\section{Tunnelling bandwidth of a deep cosine potential}

\subsection{Premises and result}

A particle in a cosine potential is described, with a dimensionless coordinate $x$, by
\begin{equation}
 y''(x)+\left(a+2\lambda^{2}\cos 2x\right)y(x)=0,\qquad \lambda=\sqrt q>0 .
 \label{eq:mathieu}
\end{equation}
The wells lie at $x=0,\pm\pi,\dots$ and the barrier tops midway between them. The shift $x\to x+\pi/2$ turns Eq.~\eqref{eq:mathieu} into the standard Mathieu equation $y''+(a-2q\cos 2x)y=0$, whose characteristic values are denoted $a_v(q)$ and $b_{v+1}(q)$. The boundary condition is that of Bloch,
\begin{equation}
 y(x+\pi)=e^{i\theta}y(x),\qquad 0\le\theta\le\pi ,
 \label{eq:bloch}
\end{equation}
since $\theta$ and $-\theta$ give the same eigenvalues by complex conjugation. As $\theta$ varies, the eigenvalue numbered $v=0,1,2,\dots$ sweeps a band of width $w_v$. The premise is $\lambda\to\infty$ at fixed $v$. The symbol $\simeq$ means that the ratio of the two sides tends to one in this limit. The result to be derived is
\begin{equation}
 w_v=b_{v+1}-a_v\simeq\frac{2^{4v+5}}{v!}\sqrt{\frac{2}{\pi}}\;q^{v/2+3/4}\,e^{-4\sqrt q},
 \label{eq:result}
\end{equation}
together with the dispersion
\begin{equation}
 a(\theta)=\bar a_v-(-1)^v\frac{w_v}{2}\cos\theta ,
 \label{eq:dispersion}
\end{equation}
where $\bar a_v$ is the mean of the two band edges and corrections of relative order $w_v$ to the variation with $\theta$ are dropped.

The derivation has four steps: an identity for the width in terms of wave functions at the barrier top, the wave function in the barrier, its connection to the oscillator function in the well, and the dependence on $\theta$.

\subsection{An identity for the width}

The band edges belong to $\theta=0$ and $\theta=\pi$. The potential is even, so their eigenfunctions can be chosen with a definite parity about $x=0$. For the parity $(-1)^v$, Eq.~\eqref{eq:bloch} gives
\begin{equation}
 y(\pi-x)=e^{i\theta}y(-x)=e^{i\theta}(-1)^v y(x).
 \label{eq:parity}
\end{equation}
Each edge function is therefore also even or odd about the barrier top $x=\pi/2$. Let $y_N$, with eigenvalue $a_N$, be the even one, for which $y_N'(\pi/2)=0$. Let $y_D$, with eigenvalue $a_D$, be the odd one, for which $y_D(\pi/2)=0$. Equation~\eqref{eq:parity} assigns
\begin{equation}
 e^{i\theta}=(-1)^v\ \text{to}\ y_N,\qquad e^{i\theta}=-(-1)^v\ \text{to}\ y_D .
 \label{eq:assign}
\end{equation}

Multiply the equation for $y_D$ by $y_N$, that for $y_N$ by $y_D$, and subtract:
\begin{equation}
 \frac{d}{dx}\left(y_Ny_D'-y_Dy_N'\right)=-(a_D-a_N)\,y_Ny_D .
\end{equation}
Integrate from $0$ to $\pi/2$. At $x=0$ the bracket vanishes, because both functions have the same parity there, so that either both values or both slopes are zero. At $x=\pi/2$ the term $y_Ny_D'$ remains. Hence
\begin{equation}
 a_D-a_N=-\frac{y_N(\pi/2)\,y_D'(\pi/2)}{\int_0^{\pi/2}y_Ny_D\,dx}.
 \label{eq:identity}
\end{equation}
No approximation has entered. The exponentially small difference is expressed through wave functions, and these are needed to leading order.

\subsection{The wave function in the barrier}

Define $\nu$ by
\begin{equation}
 a=-2\lambda^2+2\lambda(2\nu+1)
 \label{eq:nu}
\end{equation}
and consider bounded $\nu$. With $\cos 2x=1-2\sin^2x$, Eq.~\eqref{eq:mathieu} becomes
\begin{equation}
 y''=\kappa^2y,\qquad \kappa^2=4\lambda^2\sin^2x-2\lambda(2\nu+1).
 \label{eq:kappa}
\end{equation}
Choose $\delta=\lambda^{-3/8}$, so that $\lambda\delta^2\to\infty$ and $\lambda\delta^4\to0$. On $\delta\le x\le\pi-\delta$ the function $\kappa^2$ is positive for large $\lambda$, and
\begin{equation}
 \int_\delta^{\pi-\delta}\left|\kappa^{-1/2}\left(\kappa^{-1/2}\right)''\right|dx
 =O\!\left(\frac{1}{\lambda\delta^2}\right)\to0 .
\end{equation}
This is the condition of the Liouville--Green theorem. It guarantees a solution that is asymptotic to $\kappa^{-1/2}\exp(-\int\kappa\,dx)$ throughout the interval, with a derivative asymptotic to $-\kappa$ times the solution.

Expanding the square root gives
\begin{equation}
 \kappa=2\lambda\sin x-\frac{2\nu+1}{2\sin x}+O\!\left(\frac{1}{\lambda\sin^3x}\right),
\end{equation}
and the integral of the last term over the interval is again $O(1/\lambda\delta^2)$. Since $\int dx/\sin x=\ln\tan(x/2)$,
\begin{equation}
 -\int_{\pi/2}^{x}\kappa\,dx'\simeq 2\lambda\cos x+\left(\nu+\tfrac12\right)\ln\tan\frac x2 ,
\end{equation}
with an absolute error that tends to zero. Dropping the constant factor $(2\lambda)^{-1/2}$, the decaying solution is
\begin{equation}
 f(x)\simeq\frac{\left[\tan(x/2)\right]^{\nu+1/2}}{\sqrt{\sin x}}\,e^{2\lambda\cos x},
 \qquad f(\pi/2)\simeq1,\quad f'(\pi/2)\simeq-2\lambda .
 \label{eq:f}
\end{equation}

The potential is symmetric about $\pi/2$, so $f(\pi-x)$ is a solution for the same $a$. The solutions of the required symmetry are thus
\begin{equation}
 y_N=A\left[f(x)+f(\pi-x)\right],\qquad y_D=A\left[f(x)-f(\pi-x)\right],
 \label{eq:ynyd}
\end{equation}
where $f$ is evaluated with the eigenvalue belonging to each function, and the free normalisations have been chosen equal. At the barrier top,
\begin{equation}
 y_N(\pi/2)\simeq2A,\qquad y_D'(\pi/2)\simeq-4\lambda A .
 \label{eq:top}
\end{equation}

\subsection{Connection to the well}

For $\delta\le x\le2\delta$ the second term in Eq.~\eqref{eq:ynyd} is smaller than the first by
\begin{equation}
 \frac{f(\pi-x)}{f(x)}\simeq e^{-4\lambda\cos x}\left[\cot\frac x2\right]^{2\nu+1},
\end{equation}
which tends to zero exponentially. In this range $2\lambda\cos x=2\lambda-\lambda x^2+O(\lambda x^4)$, and the last term tends to zero because $\lambda\delta^4\to0$. Both edge functions therefore enter the well as
\begin{equation}
 y\simeq A\,e^{2\lambda}\,2^{-\nu-1/2}\,x^\nu e^{-\lambda x^2}.
 \label{eq:outer}
\end{equation}

Inside the well set $z=2\sqrt\lambda\,x$. Equation~\eqref{eq:kappa} becomes
\begin{equation}
 \frac{d^2y}{dz^2}+\left[\nu+\frac12-\frac{z^2}{4}+\lambda\left(x^2-\sin^2x\right)\right]y=0 .
 \label{eq:weber}
\end{equation}
The last term in the bracket is $z^4/(48\lambda)$ to leading order. For $|x|\le2\delta$ it changes the exponent of the solution by $O(1/\lambda)+O(\lambda\delta^4)$, which tends to zero. Without it the equation is Weber's, with the decaying solution $D_\nu(z)\simeq z^\nu e^{-z^2/4}$ for large positive $z$ and a second solution that grows as $z^{-\nu-1}e^{z^2/4}$. Agreement with Eq.~\eqref{eq:outer} at $x=2\delta$ bounds the growing part there by a vanishing fraction of the decaying part. Towards smaller $z$ the growing part falls while $D_\nu$ rises, so at $z$ of order one its share is exponentially small. Hence $y\simeq B\,D_\nu(z)$.

The parity at $x=0$ now fixes $\nu$. From
\begin{equation}
 D_\nu(0)=\frac{\sqrt\pi\,2^{\nu/2}}{\Gamma\!\left(\frac{1-\nu}{2}\right)},\qquad
 D_\nu'(0)=-\frac{\sqrt\pi\,2^{(\nu+1)/2}}{\Gamma\!\left(-\frac{\nu}{2}\right)}
\end{equation}
an odd function requires $\nu\to1,3,5,\dots$ and an even one $\nu\to0,2,4,\dots$, because $1/\Gamma$ vanishes at the non-positive integers. Thus $\nu=v+O(1/\lambda)$ with parity $(-1)^v$, for both edges. The deviation comes from the term $z^4/(48\lambda)$. It changes powers such as $\lambda^{\nu/2}$ by a factor that tends to one, because $(\ln\lambda)/\lambda\to0$, so $\nu$ may be replaced by $v$ in the amplitudes. The function $D_v$ has $v$ zeros, so $v$ counts the levels in ascending order.

Equating $B(2\sqrt\lambda\,x)^v e^{-\lambda x^2}$ with Eq.~\eqref{eq:outer} yields
\begin{equation}
 A\simeq B\,2^{2v+1/2}\,\lambda^{v/2}\,e^{-2\lambda}.
 \label{eq:amplitude}
\end{equation}
The barrier contributes a vanishing fraction of the overlap integral, since $y_Ny_D$ decays there from its well value and its remaining part is of order $A^2$. With $D_v(z)=e^{-z^2/4}\mathrm{He}_v(z)$ and the Hermite norm $\int_{-\infty}^{\infty}D_v^2\,dz=\sqrt{2\pi}\,v!$,
\begin{equation}
 \int_0^{\pi/2}y_Ny_D\,dx\simeq\frac{B^2}{2\sqrt\lambda}\int_0^\infty D_v^2\,dz
 =\frac{B^2\sqrt{2\pi}\,v!}{4\sqrt\lambda}.
 \label{eq:norm}
\end{equation}

Insert Eqs.~\eqref{eq:top}, \eqref{eq:amplitude} and \eqref{eq:norm} into the identity \eqref{eq:identity}:
\begin{equation}
 a_D-a_N\simeq\frac{8\lambda A^2}{B^2\sqrt{2\pi}\,v!/(4\sqrt\lambda)}
 =\frac{32\,\lambda^{3/2}}{\sqrt{2\pi}\,v!}\,2^{4v+1}\lambda^v e^{-4\lambda}
 =\frac{2^{4v+5}}{v!}\sqrt{\frac2\pi}\,\lambda^{v+3/2}e^{-4\lambda}.
\end{equation}
The difference is positive, so $y_N$ belongs to the lower edge. In the standard Mathieu coordinate the barrier top is the origin. The lower edge is then the even solution, with value $a_v$, and the upper edge the odd one, with value $b_{v+1}$. Setting $\lambda=\sqrt q$ proves Eq.~\eqref{eq:result}.

\subsection{Dependence on the Bloch phase}

By Floquet's theorem $\cos\theta=\Delta(a)$, where $\Delta$ is half the trace of the matrix that carries $(y,y')$ over one period. For a bounded periodic potential $\Delta$ is an entire function of $a$ of order $1/2$. The zeros of $1+\Delta$ are the eigenvalues $\alpha_j$ at $\theta=\pi$, counted with multiplicity. Hadamard's theorem for order below one expresses $1+\Delta$ as a product over these zeros. Let $a_0$ and $a_\pi$ be the edges of band $v$ at $\theta=0$ and $\theta=\pi$. Dividing by the value $1+\Delta(a_0)=2$ gives
\begin{equation}
 \frac{1+\cos\theta}{2}=\frac{a_\pi-a}{a_\pi-a_0}\;\prod_j{}'\left(1-\frac{a-a_0}{\alpha_j-a_0}\right),
 \label{eq:hadamard}
\end{equation}
where the prime omits $\alpha_j=a_\pi$.

Within the band $|a-a_0|\le w_v$, so the product differs from one by $O(w_vS)$ with $S=\sum_j'|\alpha_j-a_0|^{-1}$. This sum is bounded, as follows. By Eq.~\eqref{eq:nu} neighbouring bands are separated by $4\lambda$ to leading order, so every term is below $1/(2\lambda)$ for large $\lambda$. Without the potential the eigenvalues at $\theta=\pi$ are $(2k+1)^2$, $k=0,1,\dots$, each twice. By the min--max principle the potential lowers each of them by at most $2\lambda^2$. At most $2\lambda+1$ of them have $2k+1<2\lambda$, and these contribute at most $(2\lambda+1)/(2\lambda)$ to $S$. For the others, $a_0<0$ gives $\alpha_j-a_0\ge(2k+1)^2-2\lambda^2\ge(2k+1)^2/2$, and their contribution is at most $4\sum_k(2k+1)^{-2}=\pi^2/2$.

The product is therefore $1+O(w_v)$, and Eq.~\eqref{eq:hadamard} is linear in $a$ to that order:
\begin{equation}
 a(\theta)=\frac{a_0+a_\pi}{2}-\frac{a_\pi-a_0}{2}\cos\theta .
\end{equation}
Equation~\eqref{eq:assign} places $\theta=0$ at the lower edge for even $v$ and at the upper edge for odd $v$, so $a_\pi-a_0=(-1)^vw_v$. This is Eq.~\eqref{eq:dispersion}.

\subsection{Rotor and transmon}

An $n$-fold rotor has the Hamiltonian $-B_{\rm r}\,d^2/d\alpha^2+\frac12V_n(1-\cos n\alpha)$ with wave functions of period $2\pi$ in $\alpha$. The substitution $x=n\alpha/2$ gives Eq.~\eqref{eq:mathieu} with $q=V_n/(n^2B_{\rm r})$ and the energy unit $n^2B_{\rm r}/4$. Periodicity over $n$ wells requires $\theta=2\pi\sigma/n$ with integer $\sigma$. With $W_v=n^2B_{\rm r}w_v/4$ the sublevels are displaced from the band centre by $-(-1)^v(W_v/2)\cos(2\pi\sigma/n)$. For $n=3$ the state $\sigma=0$ is of type $A$ and the pair $\sigma=\pm1$ of type $E$, so
\begin{equation}
 E_E-E_A=(-1)^v\frac{W_v}{2}\left(1-\cos\frac{2\pi}{3}\right)=(-1)^v\,\frac34W_v .
 \label{eq:ae}
\end{equation}

The transmon is modelled by
\begin{equation}
 H=4E_C\left(-i\frac{d}{d\varphi}-n_g\right)^2-E_J\cos\varphi,\qquad \psi(\varphi+2\pi)=\psi(\varphi),
 \label{eq:transmon}
\end{equation}
with charging energy $E_C$, Josephson energy $E_J$ and offset charge $n_g$ in units of a Cooper pair. Writing $\psi=e^{in_g\varphi}y$ removes $n_g$ from $H$ and gives $y(\varphi+2\pi)=e^{-2\pi in_g}y(\varphi)$. With $\varphi=2x$ the kinetic term is $-E_C\,d^2/dx^2$. Therefore $a=E/E_C$, $q=E_J/(2E_C)$ and $\cos\theta=\cos2\pi n_g$, so that
\begin{equation}
 E_v(n_g)=\bar E_v-(-1)^v\frac{W_v}{2}\cos2\pi n_g,
 \label{eq:charge}
\end{equation}
\begin{equation}
 W_v\simeq E_C\,\frac{2^{4v+5}}{v!}\sqrt{\frac2\pi}\left(\frac{E_J}{2E_C}\right)^{v/2+3/4}e^{-\sqrt{8E_J/E_C}} .
 \label{eq:wtransmon}
\end{equation}
The levels $0$ and $1$ move in opposite directions with $n_g$. The peak-to-peak variation of the transition energy $E_1-E_0$ is therefore $W_0+W_1$.

\subsection{Numerical illustration: charge dispersion}

The table evaluates Eq.~\eqref{eq:wtransmon} for $E_J/E_C$ from 10 to 100. The ratio $R_v$ is the width obtained by diagonalising Eq.~\eqref{eq:transmon}, divided by the width from Eq.~\eqref{eq:wtransmon}. In the charge basis the matrix has the diagonal elements $4E_C(n-n_g)^2$ and the elements $-E_J/2$ between neighbouring charges. The basis runs from $n=-N$ to $N$ at $n_g=0$ and from $-N$ to $N+1$ at $n_g=1/2$, with $N=$ 14.

\begin{center}
\begin{tabular}{cccccc}
\hline
$E_J/E_C$ & $\lambda$ & $W_0/E_C$ & $R_0$ & $W_1/E_C$ & $R_1$\\
\hline
10 & 2.24 & 0.0111 & 0.89 & 0.399 & 0.61\\
25 & 3.54 & 1.22 × 10⁻⁴ & 0.94 & 0.00693 & 0.76\\
50 & 5 & 5.88 × 10⁻⁷ & 0.95 & 4.71 × 10⁻⁵ & 0.83\\
100 & 7.07 & 2.50 × 10⁻¹⁰ & 0.97 & 2.83 × 10⁻⁸ & 0.88\\
\hline
\end{tabular}
\end{center}

Both ratios rise towards one as $\lambda$ grows. Between $E_J/E_C=$ 25 and 100 the value of $\lambda$ doubles, so a relative correction proportional to $1/\lambda$ cancels in twice the later ratio minus the earlier one. This combination is 1.00 for $v=0$ and 1.00 for $v=1$, which confirms the prefactor.

The asymptotic widths lie above those from diagonalisation at small $E_J/E_C$, more so for $v=1$ than for $v=0$, and each pair of curves draws together as the widths fall by several orders of magnitude. Plotted is $W_v/E_C$ against $E_J/E_C$ for the two lowest bands, from Eq.~\eqref{eq:wtransmon} and from the difference of the eigenvalues at $n_g=0$ and $n_g=1/2$, with $N=$ 14 held fixed.

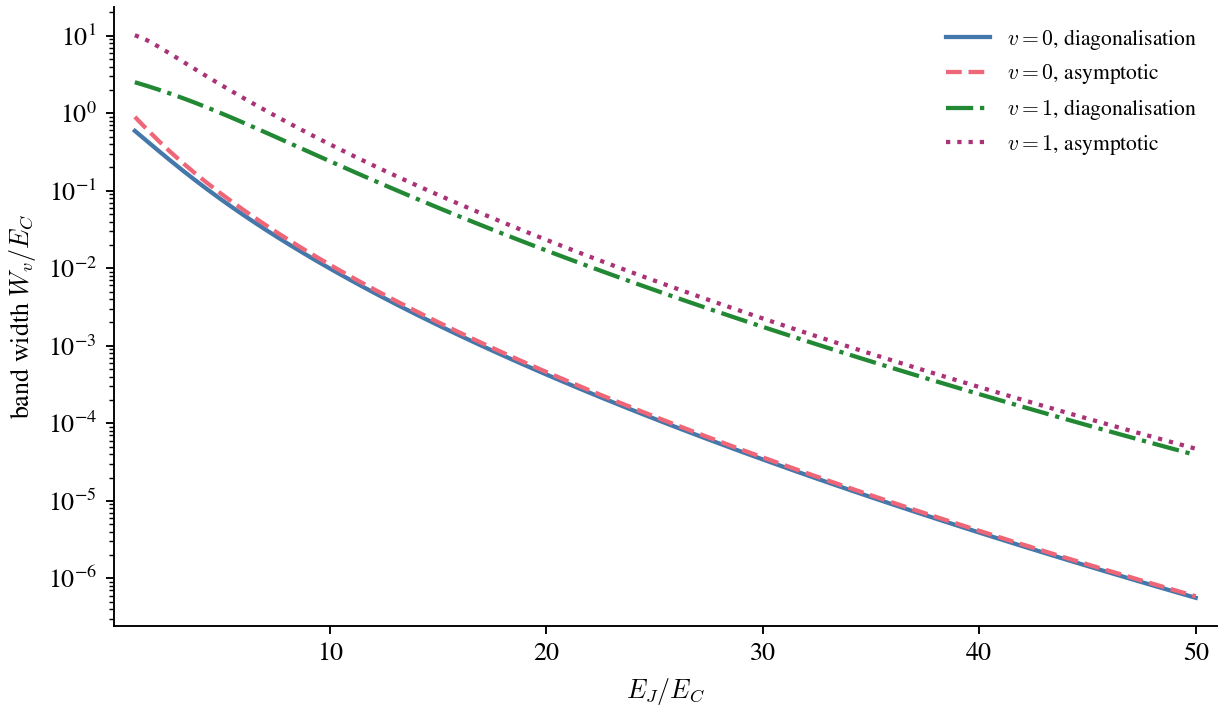

The cosine law is tested at $n_g=1/3$, where $\theta$ has the same cosine as for the $E$ levels of the threefold rotor. At $E_J/E_C=$ 25 diagonalisation gives $|E_v(1/3)-E_v(0)|/W_v=$ 0.750 for $v=0$ and 0.750 for $v=1$, in agreement with the factor $3/4$ of Eq.~\eqref{eq:ae}.

For an assumed charging energy $E_C/(2\pi\hbar)=$ 250 MHz, Eq.~\eqref{eq:wtransmon} gives a variation $(W_0+W_1)/(2\pi\hbar)$ of the model's transition frequency of 1.02 × 10⁸ Hz at $E_J/E_C=$ 10 and of 7.13 Hz at $E_J/E_C=$ 100. Over the same range the ground-state dispersion $W_0$ falls by a factor of 4.46 × 10⁷.